## Appendix: Knock-on ceiling for the layer below a modified surface layer

### Statement and premises

An ion of mass $m$ and kinetic energy $E$ strikes a layered crystal. The top layer has been modified and is to be removed; the next layer is pristine and is to be kept. An atom of the next layer, of mass $M$, counts as displaced when a collision gives it a kinetic energy of at least its displacement energy $E_d$. Here $E_d$ denotes the lowest such energy over all recoil directions.

The premises are:

1. Every collision is binary, elastic and non-relativistic.
2. Every struck atom is at rest before it is struck.
3. The kinetic energy of the one ion is the sole source of energy. Between collisions a moving particle may lose energy but gains none.

For two masses $a$ and $b$ define the hand-over factor

$$\Lambda(a,b)=\frac{4ab}{(a+b)^2}.$$

It is symmetric in $a$ and $b$. It does not exceed 1, because $(a+b)^2-4ab=(a-b)^2\ge 0$.

Two ceilings follow from the premises. If the ion itself strikes the atom, displacement is impossible for

$$E<E_{\rm dir}=\frac{E_d}{\Lambda(m,M)}=E_d\,\frac{(m+M)^2}{4mM}.$$

If other atoms may pass the energy on, the ceiling is

$$E_{\rm ch}=\frac{E_d}{\Lambda(m,\mu_1)\,\Lambda(\mu_1,\mu_2)\cdots\Lambda(\mu_n,M)},$$

where $\mu_1,\dots,\mu_n$ are all the different atomic masses present in the crystal and its modified layer that lie strictly between $m$ and $M$, ordered from $m$ towards $M$. With no such mass, $E_{\rm ch}=E_{\rm dir}$. In every case

$$E_d\le E_{\rm ch}\le E_{\rm dir},$$

and the next layer is protected against both direct and relayed hits if $E<E_{\rm ch}$ for each kind of atom in it.

The smallest model that shows both ceilings has three particles on a line: the ion, one atom of the top layer, and one atom of the next layer. Its two-particle part gives $E_{\rm dir}$, and the third particle gives $E_{\rm ch}$ when exactly one available mass lies strictly between $m$ and $M$.

### Two particles: the direct hit

Let the ion move along the line with speed $v$ towards an atom of mass $\mu$ at rest. The two repel each other when their distance is smaller than a contact distance. With $s$ the compression, that is, the contact distance minus the actual distance, the repulsive force is $\kappa s$ for $s>0$ and zero otherwise. The ion is slowed and the atom is accelerated, so

$$\ddot s=-\kappa s\left(\frac1m+\frac1\mu\right)=-\omega^2 s,\qquad \omega^2=\frac{\kappa\,(m+\mu)}{m\mu}.$$

With $s(0)=0$ and $\dot s(0)=v$ the solution is

$$s(t)=\frac{v}{\omega}\sin\omega t,\qquad 0\le t\le\frac{\pi}{\omega}.$$

Contact ends at $t=\pi/\omega$. Integrating the force on the atom gives its velocity during contact,

$$u(t)=\frac{\kappa v}{\mu\omega^2}\,(1-\cos\omega t)=\frac{m v}{m+\mu}\,(1-\cos\omega t).$$

At the end of contact the atom therefore moves with

$$w=\frac{2m}{m+\mu}\,v,$$

and momentum conservation leaves the ion with

$$v'=\frac{m-\mu}{m+\mu}\,v.$$

The stiffness $\kappa$ has dropped out of both velocities. The energy given to the atom is

$$T=\frac{\mu w^2}{2}=\frac{4m\mu}{(m+\mu)^2}\,\frac{mv^2}{2}=\Lambda(m,\mu)\,E.$$

For a direct hit on an atom of the next layer, $\mu$ is replaced by $M$. The condition $T<E_d$ then reads $E<E_d/\Lambda(m,M)$, which is the direct ceiling.

### Three particles: the relayed hit

Now place an atom of mass $\mu$ from the top layer between the ion and the atom of mass $M$. Let $g$ be the distance that the top atom can travel before it touches the lower one. During the first contact the top atom travels

$$\int_0^{\pi/\omega}u(t)\,dt=\frac{\pi m}{m+\mu}\,\frac{v}{\omega}.$$

If $g$ is larger than this, the first contact has ended before the second begins, and the two collisions are binary. The second collision is the two-particle problem again, with mass $\mu$ and speed $w$ in place of $m$ and $v$.

The ion must also stay clear of the top atom during the second contact. Between the contacts the top atom is faster than the ion by $w-v'=v$. During the second contact the top atom's velocity is its centre-of-mass value $\mu w/(\mu+M)$ plus a term proportional to a cosine that runs over half a period. The time average of this term, taken from the start of contact, is not negative. The ion thus stays behind if $v'<\mu w/(\mu+M)$, or

$$m-\mu<\frac{2m\mu}{\mu+M}.$$

The lower atom leaves the second contact with

$$w_M=\frac{2\mu}{\mu+M}\,\frac{2m}{m+\mu}\,v,$$

and its energy is

$$T_{\rm relay}=\Lambda(m,\mu)\,\Lambda(\mu,M)\,E.$$

The ratio of this velocity to that of a direct hit, $2mv/(m+M)$, is

$$\rho=\frac{2\mu(m+M)}{(m+\mu)(\mu+M)}=1+\frac{(m-\mu)(\mu-M)}{(m+\mu)(\mu+M)}.$$

The sign of the last term decides the comparison:

- If $\mu$ lies strictly between $m$ and $M$, then $\rho>1$. The relay delivers more energy than the direct hit, and the ceiling is lower.
- If $\mu=m$ or $\mu=M$, then $\rho=1$, and the two ceilings agree.
- If $\mu$ lies outside the interval between $m$ and $M$, then $\rho<1$, and the direct hit delivers more.

The energy ratio is $T_{\rm relay}/T_{\rm dir}=\rho^2$. Setting the derivative of $\ln\rho$ with respect to $\mu$ to zero gives

$$\frac1\mu-\frac1{m+\mu}-\frac1{\mu+M}=0,$$

hence $\mu^2=mM$. The relay mass that delivers the most energy is the geometric mean $\sqrt{mM}$.

The comparison of the relayed with the direct hit is plotted as the energy ratio $\rho^2$ against the relay mass $\mu$, for a xenon ion with $m=131.293$ amu and a sulfur atom with $M=32.06$ amu. The ratio exceeds 1 only between the two masses, and it peaks at their geometric mean, 64.9 amu, where the relay delivers 1.24 times the energy of the direct hit.

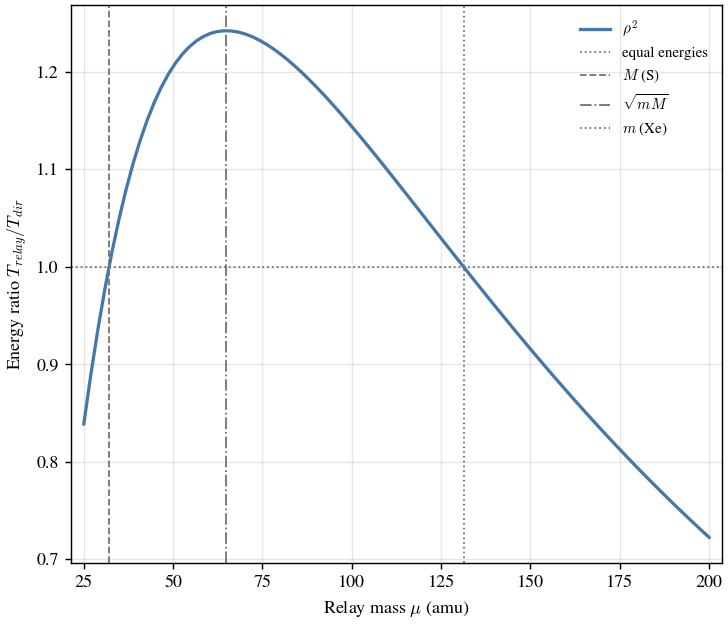

### Numbers for argon on a model disulfide

The model crystal has the atomic masses of molybdenum disulfide, and its modified top layer also contains chlorine. The masses are elemental averages: 32.06 amu for S, 35.45 amu for Cl, 95.95 amu for Mo and 39.948 amu for Ar. The displacement energies in the next layer are assumed to be 7 eV for sulfur and 20 eV for molybdenum. All ceilings below are those of this model.

The chlorine mass lies between those of argon and sulfur. The hand-over factors are

$$\Lambda({\rm Ar,S})=0.98800,\quad \Lambda({\rm Ar,Cl})=0.99644,\quad \Lambda({\rm Cl,S})=0.99748.$$

The direct ceiling for sulfur is 7.085 eV. The relay through chlorine lowers it to 7.043 eV. The geometric mean of the argon and sulfur masses is 35.79 amu.

An argon ion of 7.06 eV lies between the two ceilings and separates the two cases:

| Path | Energy given to sulfur (eV) | Displaced |
|---|---|---|
| Ar → S | 6.975 | no |
| Ar → Cl → S | 7.017 | yes |

To confirm that the line model treats this relay as two separate collisions, take an assumed contact stiffness of 100 eV/Å$^2$ and an assumed free distance $g$ of 1 Å. At this ion energy the largest compression in the first contact follows from $\kappa s_{\max}^2/2=\mu E/(m+\mu)$, the kinetic energy of relative motion, and equals 0.258 Å. The chlorine atom travels 0.429 Å during the first contact, which is less than $g$. The condition that keeps the ion behind the chlorine atom also holds for these masses.

### Comparison with the general statement

**Collisions off the line.** In three dimensions an elastic collision turns the relative velocity by an angle $\chi$ in the centre-of-mass frame and keeps its magnitude. The struck atom has speed $V=mv/(m+M)$ in that frame before and after the collision. Its laboratory velocity afterwards is the difference of two vectors of length $V$ that enclose the angle $\chi$, so its magnitude is $2V\sin(\chi/2)$. The transferred energy is

$$T=\Lambda(m,M)\,E\,\sin^2\frac{\chi}{2}.$$

The head-on value $\chi=\pi$, which the line model describes, is the maximum. The direct ceiling thus holds for every impact parameter and for every elastic interaction. Above it, a direct hit displaces the atom when $\sin^2(\chi/2)\ge E_{\rm dir}/E$, so exceeding the ceiling permits displacement but does not make each collision displace an atom.

**Chains of any length.** Follow the energy from the ion to an atom of the next layer through successive carriers. A carrier that strikes an atom and moves on itself keeps at most the energy it had. A carrier of mass $a$ that hands energy to an atom of mass $b$ passes on at most the fraction $\Lambda(a,b)$. The energy that arrives is therefore at most $E$ times the product of the hand-over factors along the chain.

The three-particle result for $\rho$ finds the largest product:

1. Take a carrier whose mass is not strictly between those of its two neighbours in the chain. Deleting it does not lower the product, since $\rho\le1$ for it.
2. Repeat this until no such carrier is left. The chain is finite, so the process ends. The remaining masses run strictly upwards or strictly downwards from $m$ to $M$, or there are no intermediate carriers.
3. Insert every available mass that lies strictly between two neighbours. Each insertion raises the product, since $\rho>1$ for it.

The result is the ordered chain through all available masses between $m$ and $M$, as in the formula for $E_{\rm ch}$. Its product is reached when the successive collisions are head-on and separate and no energy is lost between them. If the geometry of the crystal does not offer that sequence, $E<E_{\rm ch}$ remains a sufficient condition for protection.

**A heavier ion.** For xenon ions, with a mass of 131.293 amu, both molybdenum and chlorine lie between the ion and sulfur. The same model crystal gives these ceilings:

| Ion | Atom in next layer | $E_{\rm dir}$ (eV) | Masses between | $E_{\rm ch}$ (eV) |
|---|---|---|---|---|
| Ar | S | 7.085 | Cl | 7.043 |
| Ar | Mo | 24.09 | none | 24.09 |
| Xe | S | 11.09 | Mo, Cl | 9.126 |
| Xe | Mo | 20.50 | none | 20.50 |

For both ions sulfur has the lower chain ceiling and sets the limit for the layer. For xenon the direct formula overstates the sulfur ceiling by 21.6 percent. A xenon ion of 10 eV can give sulfur at most 6.31 eV directly, which is below the displacement energy, but up to 7.67 eV through molybdenum and chlorine, which is above it.

**The bound without reference to masses.** Every hand-over factor is at most 1, so $E_{\rm ch}\ge E_d$. The condition $E<E_d$ therefore protects the layer for any set of masses. It follows from energy conservation and premise 3, and also covers atoms that are struck again while moving, provided that all atoms start at rest.

This bound cannot be raised without information on the masses. Writing

$$\Lambda(a,b)=\frac{1}{\cosh^2\!\left[\tfrac12\ln(a/b)\right]},$$

divide the logarithmic distance $D=|\ln(m/M)|$ into $N$ equal steps by hypothetical relay masses. The product of the $N$ factors is

$$P_N=\left[\cosh\frac{D}{2N}\right]^{-2N}\ge \exp\!\left(-\frac{D^2}{4N}\right).$$

The inequality follows from $\ln\cosh x\le x^2/2$ for $x\ge0$: both sides vanish at $x=0$, and the derivatives obey $\tanh x\le x$. As $N$ grows, $P_N$ tends to 1 and the chain ceiling tends to $E_d$. For xenon and sulfur with $N=5$, $P_5=0.9057$ and the ceiling is 7.729 eV.

### Consequence for the removal step

The ceiling applies to the highest ion energy that reaches the surface. Let the ion energies lie within $\pm\delta$ of a mean $\bar E$. The next layer is then protected if

$$\bar E+\delta<E_{\rm ch}.$$

Suppose that releasing one fragment of the modified layer costs an energy $U$, and that this energy comes from a single ion. Energy conservation then requires $E\ge U$. Every ion meets this necessary condition, and the next layer is sure to be protected, if the mean satisfies

$$U+\delta\le\bar E<E_{\rm ch}-\delta.$$

The interval is non-empty when $2\delta<E_{\rm ch}-U$. For argon on the model crystal, with an assumed release energy of 3 eV and an assumed $\delta$ of 1 eV, a mean energy of at least 4 eV and below 6.04 eV meets both conditions. Within this interval the energy balance permits release of the fragment, and no chain of collisions allowed by the premises displaces an atom of the next layer.